\section*{How wide is the strip of liquid that a Gaussian-beam particle counter counts?}

I am calibrating a particle counter for pure water with polystyrene spheres. The liquid moves through a flow cell that is much wider than the laser beam, so the spheres cross the beam at all offsets from its axis. A pulse is counted when its height reaches a fixed threshold. The beam has a Gaussian profile with $1/e^2$ intensity radius $w$, and the scattered signal grows as the sixth power of the sphere diameter $d$.

A large sphere can miss the axis by more than a small one and still be counted, so the counted strip must depend on $d$. If $d_{\min}$ is the diameter that is just detected on the axis, I find a logarithm of $d/d_{\min}$ under a square root, but I am unsure of the factor in front. What is the full width of the strip, and how do I use it to turn counts into a concentration?

\section*{Answer}

The full counted width is
\begin{equation}
W(d)=w\sqrt{12\,\ln\frac{d}{d_{\min}}}\,,\qquad d\ge d_{\min}.
\label{eq:result}
\end{equation}
The distance from the axis to either edge is half of this, $w\sqrt{3\ln(d/d_{\min})}$. The derivation follows, and then the conversion from counts to concentration.

\subsection*{Premises and coordinates}

Let the liquid flow along $x$, let the beam propagate along $z$, and let $y$ be the offset of a sphere's path from the beam axis. The premises are these.

\begin{enumerate}
\item The intensity in the viewed part of the beam is
\begin{equation}
I(x,y)=I_0\,e^{-2(x^2+y^2)/w^2}.
\label{eq:beam}
\end{equation}
At a distance $w$ from the axis it is $I_0/e^2$, which is the convention that defines $w$. The detector views a depth $h$ along $z$, over which $I_0$, $w$ and the light collection efficiency are constant.

\item The spheres have the same refractive index and are small compared with the wavelength, so that Rayleigh scattering applies. The induced dipole moment is proportional to the sphere volume and to the local field amplitude. The scattered power is proportional to the square of the dipole moment, hence to $d^6 I$. The intensity is taken as uniform across one sphere.

\item Each sphere moves in a straight line along $x$ at speed $v$, with constant $y$ and $z$. Spheres cross one at a time, and the recorded pulse height is the maximum of the signal during the crossing.

\item Background and noise are left out of the model. A pulse is counted if its height is at least $S_{\mathrm{th}}$.

\item The number concentration $n$ and the speed $v$ are uniform over a strip of the cell with width $B$, centred on the beam axis. The counted width fits into this strip, $W(d)\le B$.
\end{enumerate}

\subsection*{Step 1: the pulse height at a given offset}

By premises 1 and 2, the signal of a sphere at position $(x,y)$ is
\begin{equation}
S(x,y)=K d^6 e^{-2(x^2+y^2)/w^2},
\end{equation}
where the constant $K>0$ contains $I_0$, the optical properties of the spheres and the detector response. During a crossing $y$ is fixed and $x$ changes. The factor $e^{-2x^2/w^2}$ has its maximum, 1, at $x=0$. The pulse height is therefore
\begin{equation}
S_{\mathrm p}(d,y)=K d^6 e^{-2y^2/w^2}.
\label{eq:peak}
\end{equation}
The speed does not appear in this expression, because the recorded quantity is the maximum of the signal and not its time integral.

\subsection*{Step 2: replacing the threshold by a diameter}

A sphere of diameter $d_{\min}$ just reaches the threshold when it crosses the axis. Setting $d=d_{\min}$ and $y=0$ in \eqref{eq:peak} gives
\begin{equation}
S_{\mathrm{th}}=K d_{\min}^6.
\label{eq:threshold}
\end{equation}
This removes the need to know $K$ and $S_{\mathrm{th}}$ separately.

\subsection*{Step 3: the edges of the counted strip}

A sphere is counted if $S_{\mathrm p}(d,y)\ge S_{\mathrm{th}}$. Inserting \eqref{eq:peak} and \eqref{eq:threshold} and dividing by the positive quantity $Kd^6$ gives
\begin{equation}
e^{-2y^2/w^2}\ge\left(\frac{d_{\min}}{d}\right)^6.
\end{equation}
The logarithm is an increasing function, so taking it on both sides preserves the inequality:
\begin{equation}
-\frac{2y^2}{w^2}\ge-6\ln\frac{d}{d_{\min}}.
\end{equation}
Multiplication by $-w^2/2$ reverses it:
\begin{equation}
y^2\le 3w^2\ln\frac{d}{d_{\min}}.
\label{eq:ysquare}
\end{equation}
For $d<d_{\min}$ the right-hand side is negative and no offset satisfies the condition. For $d\ge d_{\min}$ the permitted offsets form the interval
\begin{equation}
-y_{\mathrm e}\le y\le y_{\mathrm e},\qquad
y_{\mathrm e}=w\sqrt{3\ln\frac{d}{d_{\min}}}.
\end{equation}
Its length is
\begin{equation}
W(d)=2y_{\mathrm e}=w\sqrt{4\cdot3\,\ln\frac{d}{d_{\min}}}
=w\sqrt{12\,\ln\frac{d}{d_{\min}}},
\end{equation}
which is \eqref{eq:result}. The factor 12 thus comes from the exponent 6, the factor 2 in the Gaussian, and the two sides of the axis.

Two special cases show how the width behaves. At $d=d_{\min}$ it is zero, since a sphere of this size must cross the axis itself. It equals the nominal beam diameter $2w$ when $12\ln(d/d_{\min})=4$, that is, when
\begin{equation}
d=e^{1/3}d_{\min}\approx 1.40\,d_{\min}.
\end{equation}
Smaller spheres are counted in a strip narrower than $2w$, and larger spheres in a wider one.

\subsection*{Step 4: from width to counts}

Consider the plane $x=0$. During a time $t$, the spheres that pass through an element of this plane with width $\mathrm dy$ and depth $h$ come from a liquid volume $vth\,\mathrm dy$. Their expected number is $nvth\,\mathrm dy$. This is the same for equal intervals of $y$, so the offsets are uniformly distributed. Summing over the offsets that lead to a count gives the expected count
\begin{equation}
N(d)=\int_{-y_{\mathrm e}}^{y_{\mathrm e}}nvth\,\mathrm dy
=nvth\,W(d).
\label{eq:count}
\end{equation}
Of the spheres that pass through the uniform strip within the viewed depth, the counted fraction is
\begin{equation}
p(d)=\frac{nvth\,W(d)}{nvth\,B}=\frac{W(d)}{B}.
\end{equation}
For spheres of known diameter, the concentration estimated from a measured count $N$ is
\begin{equation}
n=\frac{N}{vth\,w\sqrt{12\ln(d/d_{\min})}}.
\label{eq:concentration}
\end{equation}
The volume examined, $vthW(d)$, depends on the size of the spheres. Two suspensions of equal concentration but different sphere size therefore give different expected counts at the same flow and counting time.

The influence of an error in $d_{\min}$ follows by differentiating $\ln W=\ln w+\tfrac12\ln[12\ln(d/d_{\min})]$ for $d>d_{\min}$:
\begin{equation}
\frac{\partial\ln W}{\partial\ln d_{\min}}
=-\frac{1}{2\ln(d/d_{\min})}.
\label{eq:sensitivity}
\end{equation}
The magnitude of this coefficient grows without bound as $d$ approaches $d_{\min}$ from above. Spheres close to the threshold therefore put the strongest demand on knowledge of $d_{\min}$.

\subsection*{Spheres of one size give pulses of many heights}

The same geometry determines the sizes that the counter reports. Let the apparent diameter $d_{\mathrm a}$ be the diameter of a sphere on the axis that would give the same pulse height. Then $Kd_{\mathrm a}^6=Kd^6e^{-2y^2/w^2}$, and the sixth root gives
\begin{equation}
d_{\mathrm a}=d\,e^{-y^2/(3w^2)}.
\end{equation}
For $d>d_{\min}$ and a chosen diameter $a$ with $d_{\min}\le a\le d$, the condition $d_{\mathrm a}\ge a$ means $|y|\le w\sqrt{3\ln(d/a)}$. The offsets of the counted spheres are uniform between $-y_{\mathrm e}$ and $y_{\mathrm e}$. The fraction of counted pulses with an apparent diameter of at least $a$ is therefore the ratio of the two half-widths:
\begin{equation}
F(a)=\sqrt{\frac{\ln(d/a)}{\ln(d/d_{\min})}}.
\end{equation}
The median apparent diameter $a_{1/2}$ has $F=1/2$. Squaring gives $\ln(d/a_{1/2})=\tfrac14\ln(d/d_{\min})$, hence
\begin{equation}
a_{1/2}=d\left(\frac{d_{\min}}{d}\right)^{1/4}.
\label{eq:median}
\end{equation}
This is smaller than $d$. A histogram of apparent diameters is thus broadened towards small sizes even when all spheres are identical.

\subsection*{Finding $w$ and $d_{\min}$ from two sphere sizes}

Suppose that two suspensions with diameters $d_1<d_2$, both above $d_{\min}$, have known concentrations $n_1$ and $n_2$. They are run with the same $v$, $h$ and $t$. Equation \eqref{eq:count} gives the widths $W_i=N_i/(n_ivth)$. Squaring \eqref{eq:result} gives
\begin{equation}
W_i^2=12w^2\left(\ln d_i-\ln d_{\min}\right),
\end{equation}
where diameters inside separate logarithms are expressed in a common length unit. Subtraction removes $d_{\min}$:
\begin{equation}
w=\sqrt{\frac{W_2^2-W_1^2}{12\ln(d_2/d_1)}}.
\label{eq:findw}
\end{equation}
Division removes $w$. With $R=W_2/W_1>1$,
\begin{equation}
R^2\ln\frac{d_1}{d_{\min}}=\ln\frac{d_2}{d_{\min}}
=\ln\frac{d_2}{d_1}+\ln\frac{d_1}{d_{\min}}.
\end{equation}
Collecting the terms with $d_{\min}$ and taking the exponential gives
\begin{equation}
d_{\min}=d_1\left(\frac{d_1}{d_2}\right)^{1/(R^2-1)}.
\label{eq:findd}
\end{equation}
The ratio $R=(N_2/n_2)/(N_1/n_1)$ does not contain $v$, $h$ or $t$. The threshold diameter can therefore be found without their values, whereas \eqref{eq:findw} needs them to convert counts into widths.

\subsection*{Numerical illustration: polystyrene spheres in a wide flow cell}

Take a model counter with $w=15\,\mu\mathrm m$, a viewed depth $h=50\,\mu\mathrm m$ and an assumed threshold diameter $d_{\min}=40\,\mathrm{nm}$. Water flows at $v=0.2\,\mathrm{m/s}$ through a uniform strip of width $B=2\,\mathrm{mm}$. Two suspensions of polystyrene spheres, with diameters of 50 nm and 80 nm, are run separately for 60 s each. Both contain 10000 spheres per cubic centimetre, and the $d^6$ law is taken to hold for both.

For the larger spheres, \eqref{eq:result} gives
\begin{equation}
W=15\,\mu\mathrm m\times
\sqrt{12\ln\frac{80}{40}}
=43.3\,\mu\mathrm m.
\end{equation}
The same calculation for the smaller spheres, together with \eqref{eq:count}, \eqref{eq:sensitivity} and \eqref{eq:median}, gives the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Sphere diameter (nm) & 50 & 80\\
\hline
Counted width $W$ ($\mu$m) & 24.5 & 43.3\\
Counted fraction $W/B$ (\%) & 1.23 & 2.16\\
Expected count $N$ & 147 & 260\\
$|\partial\ln W/\partial\ln d_{\min}|$ & 2.24 & 0.721\\
Median apparent diameter (nm) & 47.3 & 67.3\\
\hline
\end{tabular}
\end{center}

The nominal beam diameter is $2w=30\,\mu\mathrm m$. The smaller spheres are counted in a narrower strip than this and the larger ones in a wider strip. Both strips fit into the uniform part of the cell, as premise 5 requires.

The counted width $W$ is plotted against the sphere diameter $d$ for $w=15\,\mu\mathrm m$ and $d_{\min}=40\,\mathrm{nm}$, with the two suspensions and the nominal beam diameter marked. It rises steeply from zero at $d_{\min}$, then more and more slowly, and passes $2w$ at $d=55.8\,\mathrm{nm}$, between the two sphere sizes.

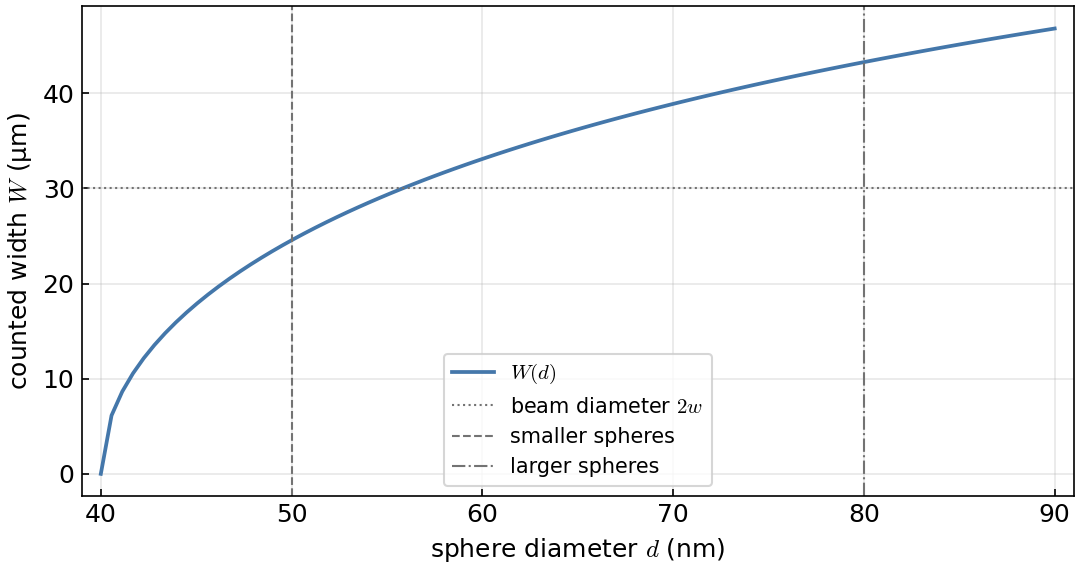

The concentrations are equal, yet the expected counts differ by the factor $R=1.76$. If the width found for the larger spheres were also used for the smaller ones, \eqref{eq:concentration} would return 5670 spheres per cubic centimetre instead of 10000. Using the width that belongs to each diameter restores the common concentration.